# Energy release rate of a long crack in a clamped strip

**Aim.** A strip of height $H$ is held between two rigid clamps that are pulled apart by $\Delta$. A long crack runs along the strip. I want the energy $G$ released per unit crack advance and unit thickness, and I will show that

$$G=\frac{H\,E\,(1-\nu)\,e^{2}}{2(1+\nu)(1-2\nu)},\qquad e=\frac{\Delta}{H}.$$

## 1. Premises and conventions

I take $x$ along the strip, $y$ across it and $z$ through the thickness. The clamped edges lie at $y=\pm H/2$. The crack is straight and parallel to the clamps, at height $y=y_c$ with $|y_c|<H/2$. Its tip is at $x=a$, the material is cracked for $x<a$ and intact for $x>a$. Tensile stress and extension are positive.

My premises are these:

1. The strip is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson's ratio $0\le\nu<1/2$. Strains are small, and the strip is free of stress at $\Delta=0$.
2. The deformation is plane strain: $u_z=0$, and nothing depends on $z$.
3. The clamps are rigid and perfectly bonded. On them $u_x=0$ and $u_y=\pm\Delta/2$, with $\Delta>0$ held fixed while the crack advances.
4. The crack faces carry no traction. Loading is quasi-static, and there are no body forces.
5. The crack is long: the tip is so far from both ends of the strip that I may treat the strip as infinite. Far from the tip, stresses and displacement gradients approach those of a field that does not depend on $x$. The strain energy in any finite piece of the strip is finite.

All energies and forces below are per unit thickness in $z$. Elastic energy per unit volume is $W$.

## 2. The field far ahead of the tip

Far ahead I need displacements $u_x(y)$ and $u_y(y)$. With a prime for $d/dy$, the strains are

$$\varepsilon_{xx}=0,\qquad \varepsilon_{zz}=0,\qquad \varepsilon_{yy}=u_y',\qquad \gamma_{xy}=u_x'.$$

To get the stress I start from Hooke's law in compliance form. The two lateral strains vanish:

$$E\varepsilon_{xx}=\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})=0,$$

$$E\varepsilon_{zz}=\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})=0.$$

Subtracting them gives $(1+\nu)(\sigma_{xx}-\sigma_{zz})=0$, so $\sigma_{xx}=\sigma_{zz}$. Putting this back into the first equation gives

$$\sigma_{xx}=\sigma_{zz}=\frac{\nu}{1-\nu}\,\sigma_{yy}.$$

The remaining normal strain is then

$$E\varepsilon_{yy}=\sigma_{yy}-2\nu\sigma_{xx}
=\sigma_{yy}\left(1-\frac{2\nu^2}{1-\nu}\right)
=\sigma_{yy}\,\frac{1-\nu-2\nu^2}{1-\nu}.$$

Since $1-\nu-2\nu^2=(1+\nu)(1-2\nu)$, I have

$$\sigma_{yy}=M\varepsilon_{yy},\qquad M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}.$$

$M$ is the uniaxial-strain modulus. The shear stress is $\sigma_{xy}=\mu\gamma_{xy}$ with $\mu=E/[2(1+\nu)]$.

Because nothing depends on $x$, equilibrium reduces to

$$\sigma_{xy}'=\mu u_x''=0,\qquad \sigma_{yy}'=Mu_y''=0.$$

Both displacements are therefore linear in $y$. The clamp conditions fix the constants:

$$u_x=0,\qquad u_y=\frac{\Delta}{H}\,y=ey.$$

The far field ahead is a uniform uniaxial strain $e$. To find its energy density I raise the strain from zero to $e$. The lateral stresses do no work, since their strains stay zero, so

$$W_\infty=\int_0^e M\varepsilon\,d\varepsilon=\tfrac12Me^2.$$

Integrated over the height, the energy per unit length of strip is

$$w_\infty=\int_{-H/2}^{H/2}W_\infty\,dy=\tfrac12MHe^2.$$

## 3. The field far behind the tip

Behind the tip the strip consists of two layers, each with one clamped edge and one free crack face. Take the upper layer, $y_c<y<H/2$. Again $\sigma_{xy}$ and $\sigma_{yy}$ are constant across it. Both vanish at the crack face, so both vanish throughout the layer. Hence $u_x'=u_y'=0$, and the clamp gives

$$u_x=0,\qquad u_y=\Delta/2.$$

The same steps give $u_x=0$, $u_y=-\Delta/2$ in the lower layer. Each layer has moved rigidly with its clamp. The crack is open by $\Delta>0$, which is consistent with traction-free faces, and the stored energy is zero.

## 4. Energy balance for a moving tip

Let $w$ be the strain energy per unit length of strip. If the tip moves from $a$ to $a+\delta a$, the new boundary-value problem is the old one shifted by $\delta a$, because the strip and its clamps look the same at every $x$. The fields therefore depend on $x$ through $s=x-a$, and so does $w$. Sections 2 and 3 give

$$w(s)\to w_\infty\ \ (s\to+\infty),\qquad w(s)\to0\ \ (s\to-\infty).$$

I now cut out a fixed window $-L_1<x<L_2$ that contains the tip. Its strain energy is

$$U_{\rm win}(a)=\int_{-L_1}^{L_2}w(x-a)\,dx=\int_{-L_1-a}^{L_2-a}w(s)\,ds.$$

The shift of variable moves the whole dependence on $a$ into the limits. I need no derivative of the fields at the tip, where they are singular. Differentiating the limits,

$$\frac{dU_{\rm win}}{da}=w(-L_1-a)-w(L_2-a).$$

The surroundings can also do work on the window. I go round its boundary:

- **Clamped edges.** The displacement is fixed, so the work is zero.
- **Crack faces.** The traction is zero, so the work is zero.
- **Right cut.** At fixed $x$ the displacement changes by $\delta u_i=-(\partial u_i/\partial s)\,\delta a$. Far ahead $\partial u_i/\partial s\to0$, while the stresses stay bounded. The work per unit advance tends to zero.
- **Left cut.** Both the stresses and $\partial u_i/\partial s$ tend to zero, and so does the work per unit advance.

The stress $\sigma_{xx}$ on the right cut is not zero when $\nu>0$. It does no work in the limit because the material there does not move.

By definition, $G$ is the work supplied to the window minus the increase of its strain energy, per unit advance. The material between two such windows is elastic and dissipates nothing, so the choice of window does not change $G$. I may then let $L_1,L_2\to\infty$:

$$G=0-(0-w_\infty)=w_\infty.$$

With the value of $w_\infty$ from section 2,

$$\boxed{G=\tfrac12MHe^2=\frac{H\,E\,(1-\nu)\,e^{2}}{2(1+\nu)(1-2\nu)}}$$

The crack length $a$ has dropped out, and so has the crack height $y_c$. Each unit of advance turns a unit length of fully strained strip into a unit length of unloaded strip. The complicated field near the tip is carried along unchanged.

## 5. Which modulus enters

I could be tempted to use the plane-strain modulus $E/(1-\nu^2)$, which relates $\sigma_{yy}$ to $\varepsilon_{yy}$ when $\sigma_{xx}=0$ and $\varepsilon_{zz}=0$. Here the clamps impose $\varepsilon_{xx}=0$ instead. The ratio of the two moduli is

$$\frac{M(1-\nu^2)}{E}=\frac{(1-\nu)^2}{1-2\nu}=1+\frac{\nu^2}{1-2\nu}.$$

The second form follows from $(1-\nu)^2=(1-2\nu)+\nu^2$. The wrong modulus would make $G$ too small by this factor for every $\nu>0$.

At fixed $E$, $H$ and $e$, $G$ grows without bound as $\nu\to1/2$. If I hold the far stress $\sigma=Me$ fixed instead, then

$$G=\frac{H\sigma^2}{2M},$$

which tends to zero in the same limit. A statement about the effect of $\nu$ has to say which quantity is held fixed.

## 6. A solvable check of the plateau

I want to see the crack length disappear in an explicit calculation. For this I restrict the displacements to a simple family and minimise the energy within it. The approach to the plateau that I find belongs to this restricted model.

Let the crack lie on the mid-plane, start at a free end $x=0$ and reach to $x=a$. In the upper half, with $\eta=2y/H$, I set

$$u_x=0,\qquad u_y=\frac{\Delta}{2}\left[1-q(x)(1-\eta)\right],$$

and I take the mirror image below. At the clamp, $\eta=1$, this gives $u_y=\Delta/2$ as required. A closed mid-plane means $q=1$, and a fully relaxed layer means $q=0$. Ahead of the tip I set $q=1$, which is the uniform field of section 2.

In the cracked part the strains of the upper half are

$$\varepsilon_{yy}=eq,\qquad \gamma_{xy}=-\frac{\Delta}{2}\,q'(x)(1-\eta),$$

where the prime now means $d/dx$. With $u_x=0$ the energy density is $\tfrac12M\varepsilon_{yy}^2+\tfrac12\mu\gamma_{xy}^2$. Integrating over both halves, with $\int_0^1(1-\eta)^2d\eta=1/3$, I get

$$w=\tfrac12MHe^2q^2+\frac{\mu\Delta^2H}{24}\,q'^2
=w_\infty\left(q^2+\frac{q'^2}{k^2}\right),\qquad k^2=\frac{12M}{\mu H^2}.$$

Stationary energy requires $q''=k^2q$. The free end gives $q'(0)=0$, and continuity at the tip gives $q(a)=1$. Therefore

$$q(x)=\frac{\cosh kx}{\cosh ka}.$$

The energy is a positive quadratic form in $q$ and $q'$, so this stationary point is the minimum. Integrating by parts and using $q''=k^2q$,

$$\int_0^a\left(q^2+\frac{q'^2}{k^2}\right)dx=\frac{q(a)\,q'(a)}{k^2}=\frac{\tanh ka}{k}.$$

With an intact length $L-a$ ahead, strained uniformly, the total energy is

$$U(a)=w_\infty\left[L-a+\frac{\tanh ka}{k}\right].$$

At fixed $\Delta$ the clamps do no work, so

$$G(a)=-\frac{dU}{da}=w_\infty\left(1-\frac{1}{\cosh^2ka}\right)=w_\infty\tanh^2ka.$$

For $ka\to\infty$ this tends to $w_\infty$, the value found in section 4. The restriction on the displacements changes how the plateau is reached in this model, but not its height, because the family contains both exact far fields.

$G(a)/w_\infty$ of this restricted model is plotted against the crack length $a/H$, at fixed $\Delta$ and for three values of Poisson's ratio. Each curve rises from zero and levels off at the long-crack value, after which the crack length no longer matters. The plateau is reached at a shorter crack length when $\nu$ is larger.

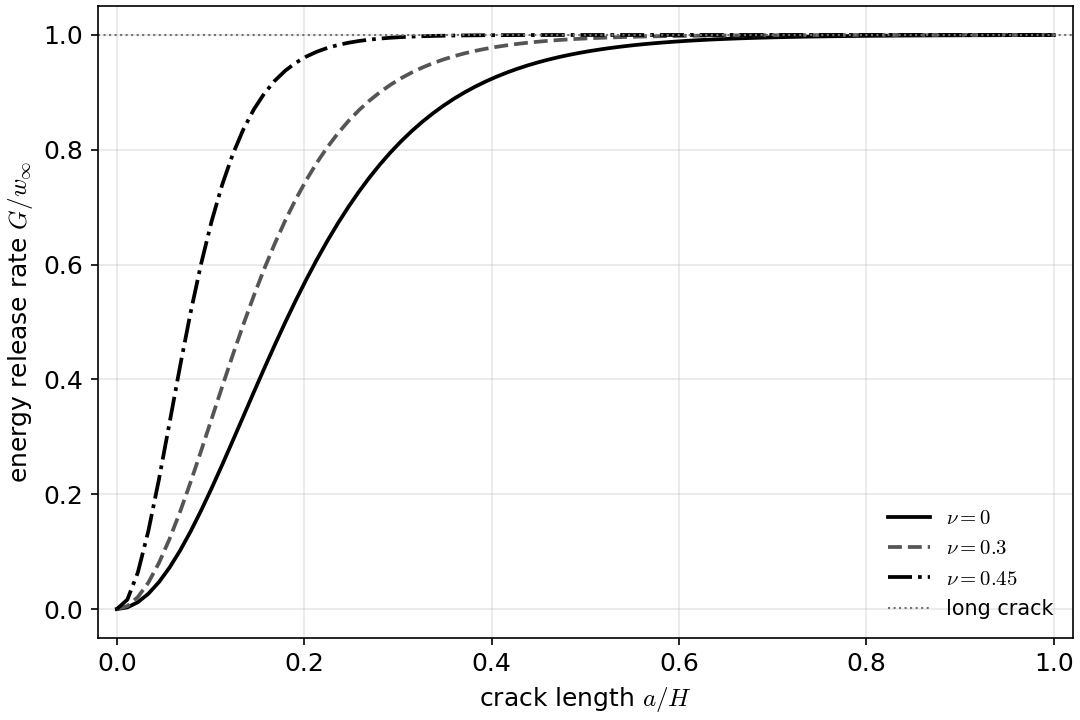

## 7. Fixed separation against fixed force

Independence of crack length was derived at fixed $\Delta$. To see what a fixed force does, I go back to the full elastic problem and take a strip of finite length $L$, with both ends far from the tip. The clamps stay parallel and move along $y$.

In this range $dU/da=-w_\infty$ at fixed $\Delta$. Integration gives

$$U=w_\infty\ell,\qquad \ell=L-a+c,$$

where the constant length $c$ collects the energies of the tip region and the ends. It does not depend on $\Delta$, because $U$ and $w_\infty$ both scale as $\Delta^2$.

If $P$ is the clamp force per unit thickness, Clapeyron's theorem for a linear elastic body gives $U=P\Delta/2$. Hence

$$P=\frac{2U}{\Delta}=Me\ell,\qquad C=\frac{\Delta}{P}=\frac{H}{M\ell}.$$

Since $d\ell/da=-1$, the compliance formula returns the same energy release rate:

$$G=\frac{P^2}{2}\frac{dC}{da}=\frac{P^2H}{2M\ell^2}=\tfrac12MHe^2.$$

At fixed $P$, however, the middle expression depends on $a$ through $\ell$:

$$\left.\frac{dG}{da}\right|_P=\frac{2G}{\ell}>0.$$

So $G$ rises as the crack advances under a fixed force, and it stays constant under a fixed separation.

## 8. Stress intensity factor of a mid-plane crack

For $y_c=0$ the problem is symmetric about the crack plane, so the tip is loaded in mode I. I use the convention in which the stress at a distance $r$ ahead of the tip and the opening at a distance $r$ behind it are, to leading order,

$$\sigma_{yy}=\frac{K}{\sqrt{2\pi r}},\qquad \delta(r)=\frac{8K(1-\nu^2)}{E}\sqrt{\frac{r}{2\pi}}.$$

Closing a short length $d$ of the crack takes the work $Gd$. The closing traction rises linearly with the closure, which supplies a factor $1/2$:

$$G=\lim_{d\to0}\frac{1}{2d}\int_0^d\frac{K}{\sqrt{2\pi r}}\;\delta(d-r)\,dr
=\frac{2K^2(1-\nu^2)}{\pi E}\int_0^1\sqrt{\frac{1-t}{t}}\,dt,$$

with $r=td$. The substitution $t=\sin^2\theta$ turns the last integral into $\int_0^{\pi/2}2\cos^2\theta\,d\theta=\pi/2$. This is Irwin's relation,

$$G=\frac{(1-\nu^2)K^2}{E}.$$

I insert the strip result and solve for $K$. One factor $1-\nu$ cancels, and

$$K=\frac{Ee}{1+\nu}\sqrt{\frac{H}{2(1-2\nu)}}.$$

The layer height takes the place that a crack length has in other geometries.

## 9. Onset of growth

Let the crack need a fracture energy $\Gamma$ per unit area of advance, independent of $a$. Growth starts at $G=\Gamma$, that is, at

$$e_c=\sqrt{\frac{2\Gamma}{MH}},\qquad \Delta_c=He_c=\sqrt{\frac{2\Gamma H}{M}}.$$

At equal $\Gamma$ and $M$, a thinner layer has a larger critical strain but a smaller critical separation. At fixed $\Delta$ the difference $G-\Gamma$ does not change with $a$ as long as the tip remains far from the ends.

## 10. Numerical illustration: an underfill layer

I model an epoxy underfill layer of thickness $H=$ 50 µm between a silicon chip and a stiff substrate. Chip and substrate act as the rigid clamps. A mid-plane crack runs through the epoxy, with its tip 2 mm from either end of the layer. This is 40 layer thicknesses, and I apply the long-crack premise. The layer is free of stress before the chip is pulled away from the substrate by $\Delta=$ 0.2 µm.

For the epoxy I assume $E=$ 6 GPa, $\nu=$ 0.3 and a fracture energy $\Gamma=$ 20 J/m². The results belong to this model layer.

| Quantity | Formula | Value |
|---|---|---|
| Strain | $e=\Delta/H$ | 0.400 % |
| Uniaxial-strain modulus | $M$ | 8.08 GPa |
| Stress far ahead | $\sigma=Me$ | 32.3 MPa |
| Energy density far ahead | $W_\infty=Me^2/2$ | 64.6 kJ/m³ |
| Energy release rate | $G=HW_\infty$ | 3.23 J/m² |
| Stress intensity factor | $K$ | 0.146 MPa m$^{1/2}$ |
| Critical strain | $e_c$ | 0.995 % |
| Critical separation | $\Delta_c$ | 0.498 µm |

Here $G<\Gamma$, so the model crack stays at rest. It would start to grow when the separation reached 0.498 µm. Using $E/(1-\nu^2)$ in place of $M$ would have made $G$ too small by a factor of 1.23.

Under the stated premises, a crack of any other length in this layer has the same $G=$ 3.23 J/m² at the same separation, provided that its tip is also far from both ends.